# Optimum fluorine binding in a doped oxide whose sites differ

A vapour etch of SiO$_2$ is modelled here as two steps in series. Fluorination modifies a silicon unit at the surface, and the unit then leaves as SiF$_4$. If stronger fluorine binding speeds the first step and slows the second, an intermediate binding can give the highest etch rate. The usual condition for this optimum assumes that every silicon unit has the same binding energy. Dopants in the oxide break that assumption. This tutorial finds where it enters, derives the first correction, and evaluates the correction for a model doped oxide.

## The optimum with one binding energy

Let $D>0$ be the energy that binds the halogen to a modified surface unit. Rates are counted per surface site, at fixed temperature $T$ and fixed vapour composition. The premises are

$$k_1=A_1\exp\!\left(-\frac{E_1-aD}{k_BT}\right),\qquad k_2=A_2\exp\!\left(-\frac{E_2+bD}{k_BT}\right),$$

with $a>0$ and $b>0$. Here $k_1$ is the modification rate and $k_2$ the release rate. The numbers $a$ and $b$ say what share of a change in $D$ appears in each barrier. Both barriers are taken to be positive over the range of $D$ that is used, and both steps are irreversible.

A step with constant rate $k$ has the waiting-time density $k e^{-kt}$, whose mean is $1/k$. The mean time to modify and release one unit is therefore

$$\tau(D)=\frac1{k_1}+\frac1{k_2},\qquad r(D)=\frac1{\tau}=\frac{k_1k_2}{k_1+k_2}.$$

The highest rate belongs to the shortest time. With the abbreviations $\alpha=a/k_BT$ and $\beta=b/k_BT$,

$$\frac{d\tau}{dD}=-\frac{\alpha}{k_1}+\frac{\beta}{k_2}=0\quad\Longrightarrow\quad\frac{k_1}{k_2}=\frac{\alpha}{\beta}=\frac ab .$$

The second derivative, $\alpha^2/k_1+\beta^2/k_2$, is positive, so this point is the single minimum of $\tau$. The parameters are taken to place it within the range of $D$ that is used. Inserting the two rates and solving for the binding energy gives

$$D_0=\frac{E_1-E_2+k_BT\,\ln\!\big(aA_2/(bA_1)\big)}{a+b}.$$

## Where the assumption enters

The derivation differentiates one function $\tau(D)$ at one value of $D$. This describes the whole etch if each unit that comes to the surface has that same $D$.

Now let the binding energy of a unit be

$$D=\bar D+\delta,\qquad \langle\delta\rangle=0,\qquad \langle\delta^2\rangle=s^2 .$$

The angle brackets denote an average over the silicon units of the film. The mean $\bar D$ is the quantity to be optimised, and the distribution of $\delta$ is held fixed while $\bar D$ changes. The parameters $A_1$, $A_2$, $E_1$, $E_2$, $a$ and $b$ remain common to all units.

The rate of the film depends on how the units are arranged. Consider a column in which the removal of one unit exposes the next. Let the values of $\delta$ along the column be independent draws from the same distribution, and let columns etch independently of each other. Removing $N$ units takes the sum of $N$ individual times. By the law of large numbers this sum divided by $N$ tends to the mean time, provided that the mean is finite. The long-run rate is then

$$\bar r(\bar D)=\frac1{\langle\tau(\bar D+\delta)\rangle}.$$

Times are averaged first, and the inverse is taken afterwards. Units with slow steps thus enter with the full time that they hold up their column.

## The average over sites

Because the rates are exponential in $D$, the average separates into factors. Define

$$M(\theta)=\langle e^{\theta\delta}\rangle$$

and require it to be finite at $\theta=-\alpha$ and $\theta=\beta$. Then, with $k_1$ and $k_2$ evaluated at the mean binding $\bar D$,

$$\langle\tau\rangle=\frac{M(-\alpha)}{k_1(\bar D)}+\frac{M(\beta)}{k_2(\bar D)} .$$

The factors $M$ do not depend on $\bar D$. Setting the derivative to zero gives the optimum for unequal sites:

$$\boxed{\;\frac{k_1(\bar D)}{k_2(\bar D)}=\frac ab\,\frac{M(-\alpha)}{M(\beta)}\;}$$

The left side is proportional to $e^{(\alpha+\beta)\bar D}$. Taking the logarithm and subtracting the condition for equal sites yields the shift of the optimum,

$$\Delta=\bar D_{\rm opt}-D_0=\frac{\ln M(-\alpha)-\ln M(\beta)}{\alpha+\beta}.$$

## The first correction

To expand in the width of the distribution, write $\delta=s z$, where $z$ has a fixed distribution with zero mean and unit variance. The term linear in $s$ vanishes, and

$$\ln M(\theta)=\tfrac12\theta^2s^2+O(s^3).$$

The first correction to the optimum binding is therefore

$$\Delta_1=\frac{(\alpha^2-\beta^2)s^2}{2(\alpha+\beta)}=\frac{(a-b)\,s^2}{2k_BT}.$$

The sign follows from the longer average times. A spread in $D$ multiplies the mean modification time by $M(-\alpha)$ and the mean release time by $M(\beta)$. For $a>b$ the modification time grows more at order $s^2$, and stronger mean binding compensates for it. For $a<b$ the shift has the opposite sign.

The ratio of rates at the mean binding changes to

$$\frac{k_1(\bar D)}{k_2(\bar D)}=\frac ab\left[1+\frac{(a^2-b^2)s^2}{2(k_BT)^2}+O(s^3)\right].$$

The spread also changes the highest rate that can be reached. Write the mean time as $Pe^{-\alpha\bar D}+Qe^{\beta\bar D}$. At its minimum $\alpha Pe^{-\alpha\bar D}=\beta Qe^{\beta\bar D}$, and eliminating $\bar D$ gives

$$\langle\tau\rangle_{\min}=C\,P^{\beta/(\alpha+\beta)}\,Q^{\alpha/(\alpha+\beta)},$$

where $C$ depends on $\alpha$ and $\beta$ alone. The spread multiplies $P$ by $M(-\alpha)$ and $Q$ by $M(\beta)$. The ratio of the highest rates with and without spread is then

$$\frac{\bar r_{\max}}{r_{\max}}=M(-\alpha)^{-\beta/(\alpha+\beta)}\,M(\beta)^{-\alpha/(\alpha+\beta)}=1-\frac{ab\,s^2}{2(k_BT)^2}+O(s^3).$$

Since $e^x\ge1+x$ and $\langle\delta\rangle=0$, both factors $M$ are at least 1. A spread about a fixed mean therefore cannot raise the highest rate in this column model.

For a Gaussian distribution, completing the square in the average gives $\ln M(\theta)=\theta^2s^2/2$ without further terms. In that case $\Delta_1$ is the whole shift.

## A model of the doped oxide

The next step is to connect $s$ with doping. In the model, each silicon unit has four neighbouring cation positions. Each position independently holds

- a dopant that strengthens the fluorine binding by $\varepsilon$, with probability $y$;
- a dopant of a second kind that weakens it by $\varepsilon$, with probability $y$;
- silicon, with probability $1-2y$.

The equal and opposite effects keep the mean binding at its undoped value, so the calculation isolates the effect of the spread. The contributions of the four neighbours add. A unit keeps the $\delta$ set by its original neighbours until it leaves. The rate counts silicon units, and the model assigns no etch time to dopant units.

One neighbour contributes the factor $1-2y+ye^{\theta\varepsilon}+ye^{-\theta\varepsilon}$ to the average. Four independent neighbours give

$$M(\theta)=\left[1+2y\big(\cosh(\theta\varepsilon)-1\big)\right]^4,\qquad s^2=8y\varepsilon^2 .$$

Substituting this variance into the first correction produces

$$\Delta_1=\frac{4(a-b)\,y\,\varepsilon^2}{k_BT}.$$

The first correction is linear in the dopant fraction and quadratic in the energy change per dopant.

The distribution is symmetric, so $\ln M$ contains even powers of $\theta$ alone. Its expansion to fourth order is

$$\ln M(\theta)=4y(\theta\varepsilon)^2+\frac{y(1-6y)}{3}(\theta\varepsilon)^4+O\big((\theta\varepsilon)^6\big).$$

Using both terms in the formula for $\Delta$ shows how the first correction is itself corrected:

$$\Delta=\Delta_1\left[1+\frac{(1-6y)(\alpha^2+\beta^2)\varepsilon^2}{12}+\dots\right],\qquad a\ne b .$$

## Size of the correction

Take a temperature of 500 K. The assumed parameters are $a=$ 0.6, $b=$ 0.3, $E_1=$ 2.0 eV and $E_2=$ 0.9 eV. The assumed prefactors are $A_1=$ 10¹³ s$^{-1}$ and $A_2=$ 10¹³ s$^{-1}$. The assumed dopant data are $y=$ 0.05 for each kind and $\varepsilon=$ 80 meV. All results below belong to this model oxide.

The thermal energy is $k_BT=$ 43.1 meV, and the spread is $s=$ 50.6 meV. The first correction to the optimum binding is

$\Delta_1=$ 8.91 meV.

The full average over the neighbour configurations gives $\Delta=$ 9.71 meV. The fourth-order term in the bracket above is 0.0905, which accounts for most of the difference between the two values.

Truncating the shift $\Delta$ at order $s^2$ gives the first correction $\Delta_1$, and the figure plots both against the energy change per dopant $\varepsilon$, with $T=$ 500 K, $a=$ 0.6, $b=$ 0.3 and $y=$ 0.05 for each kind held fixed. The two curves merge at small $\varepsilon$. As $\varepsilon$ grows, the full average rises increasingly above the first correction.

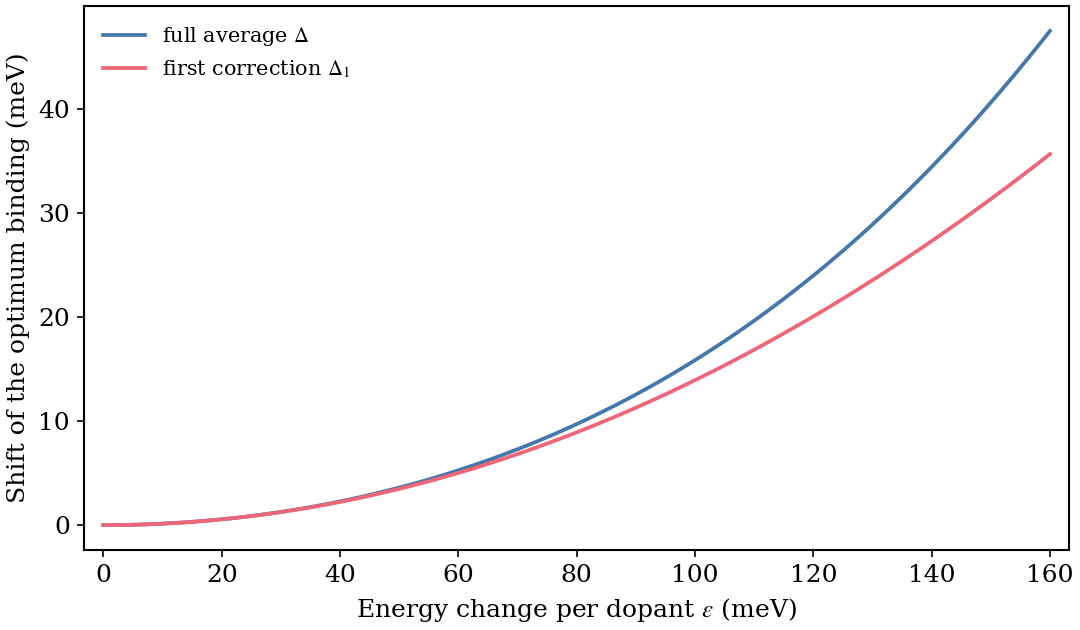

| Quantity at the optimum | Equal sites | With first correction | Full average |
|---|---:|---:|---:|
| Mean binding (eV) | 1.2554 | 1.2643 | 1.2651 |
| $k_1/k_2$ at the mean binding | 2 | 2.37 | 2.45 |
| Highest rate per site (s$^{-1}$) | 0.904 | 0.792 | 0.793 |

The ratio $k_1/k_2$ rises by 22.5 % in the full average, and the highest rate falls by 12.3 %. The shift in binding is smaller than the spread $s$.

The dopant fraction changes the result as follows, with the other parameters unchanged. The assumed fractions are $y=$ 0.02, 0.05 and 0.10 for each kind.

| $y$ for each dopant | $\Delta_1$ (meV) | $\Delta$ (meV) | Fall of the highest rate (%) |
|---:|---:|---:|---:|
| 0.02 | 3.56 | 3.98 | 5.17 |
| 0.05 | 8.91 | 9.71 | 12.3 |
| 0.10 | 17.8 | 18.7 | 22.5 |

## What it costs to ignore the shift

Suppose that a process is set to $\bar D=D_0$, although the sites differ. Its mean time can be compared with the shortest mean time for the same doped oxide. Let $u=\bar D-\bar D_{\rm opt}$. At the optimum the two mean step times are in the ratio $\beta:\alpha$, so

$$\frac{\langle\tau\rangle}{\langle\tau\rangle_{\min}}=\frac{\beta e^{-\alpha u}+\alpha e^{\beta u}}{\alpha+\beta}=1+\frac{\alpha\beta u^2}{2}+O(u^3).$$

Setting $u=-\Delta$ and inserting the first correction gives a relative increase in time of

$$\frac{\alpha\beta(\alpha-\beta)^2s^4}{8}$$

to leading order. The fall of the highest rate is of order $s^2$, whereas the penalty for using the uncorrected optimum is of order $s^4$.

In the model oxide the full expression gives an increase in time of 0.468 %. This is below one percent. For these parameters, retuning the mean binding recovers little of the rate lost to doping. The larger part of the loss comes from the spread itself.

## A form of the condition that survives

The correction to $k_1/k_2$ arises because both rates are evaluated at the mean binding. Averaged step times obey a simpler rule. Since

$$\left\langle\frac1{k_1}\right\rangle=\frac{M(-\alpha)}{k_1(\bar D)},\qquad \left\langle\frac1{k_2}\right\rangle=\frac{M(\beta)}{k_2(\bar D)},$$

the boxed condition is the same as

$$\frac{\langle1/k_2\rangle}{\langle1/k_1\rangle}=\frac ab .$$

This ratio has the form of the result for equal sites, and the distribution of $\delta$ has dropped out. The long-run fraction of time that a column's surface unit spends in the fluorinated state is

$$f=\frac{\langle1/k_2\rangle}{\langle1/k_1\rangle+\langle1/k_2\rangle}=\frac a{a+b}$$

at the optimum. For the assumed $a$ and $b$ it equals 0.667, with or without dopants. Within the premises of the column model, this fraction identifies the optimum without knowledge of $s$.

## Does the order of averaging matter?

A different arrangement tests how far the first correction depends on the column picture. Let the film consist of patches, each with one value of $\delta$ through its full depth. The patches etch side by side, and the removed amount is averaged over the area. The quantity to maximise is now $\langle r(\bar D+\delta)\rangle$.

Expanding this average to second order in $s$ gives

$$\langle r(\bar D+\delta)\rangle=r(\bar D)+\frac{s^2}{2}r''(\bar D)+O(s^3).$$

Its maximum is displaced from $D_0$ by

$$\Delta_{\rm patch}=-\frac{s^2}{2}\,\frac{r'''(D_0)}{r''(D_0)}+O(s^3).$$

At $D_0$ the first derivative of $\tau$ vanishes. Differentiating $r=1/\tau$ there gives $r''=-\tau''/\tau^2$ and $r'''=-\tau'''/\tau^2$. From the two exponential terms, $\tau''/\tau=\alpha\beta$ and $\tau'''/\tau=\alpha\beta(\beta-\alpha)$. The displacement becomes

$$\Delta_{\rm patch}=\frac{(\alpha-\beta)s^2}{2}+O(s^3)=\Delta_1+O(s^3).$$

The relative fall of the highest rate is likewise $\alpha\beta s^2/2$ at this order. Columns and patches thus share the first correction, and their difference begins with higher terms. For the model oxide, a numerical solution of $d\langle r\rangle/d\bar D=0$ places the patch optimum 4.08 meV above $D_0$, compared with 9.71 meV for columns.

## Exercise: a cooler etch

Keep all model parameters, but lower the temperature from 500 K to 400 K. Find the shift of the optimum relative to the equal-site optimum at the new temperature.

**Solution.** The variance $s^2=8y\varepsilon^2$ is unchanged, so $\Delta_1$ scales as $1/T$. It becomes 11.1 meV. The full average, with $\alpha$ and $\beta$ evaluated at the new temperature, gives 12.7 meV. The first correction to the highest rate scales as $1/T^2$ and grows from 12.4 % to 19.4 %. The reference $D_0$ must also be recalculated if $aA_2\ne bA_1$, because its formula then contains $k_BT$.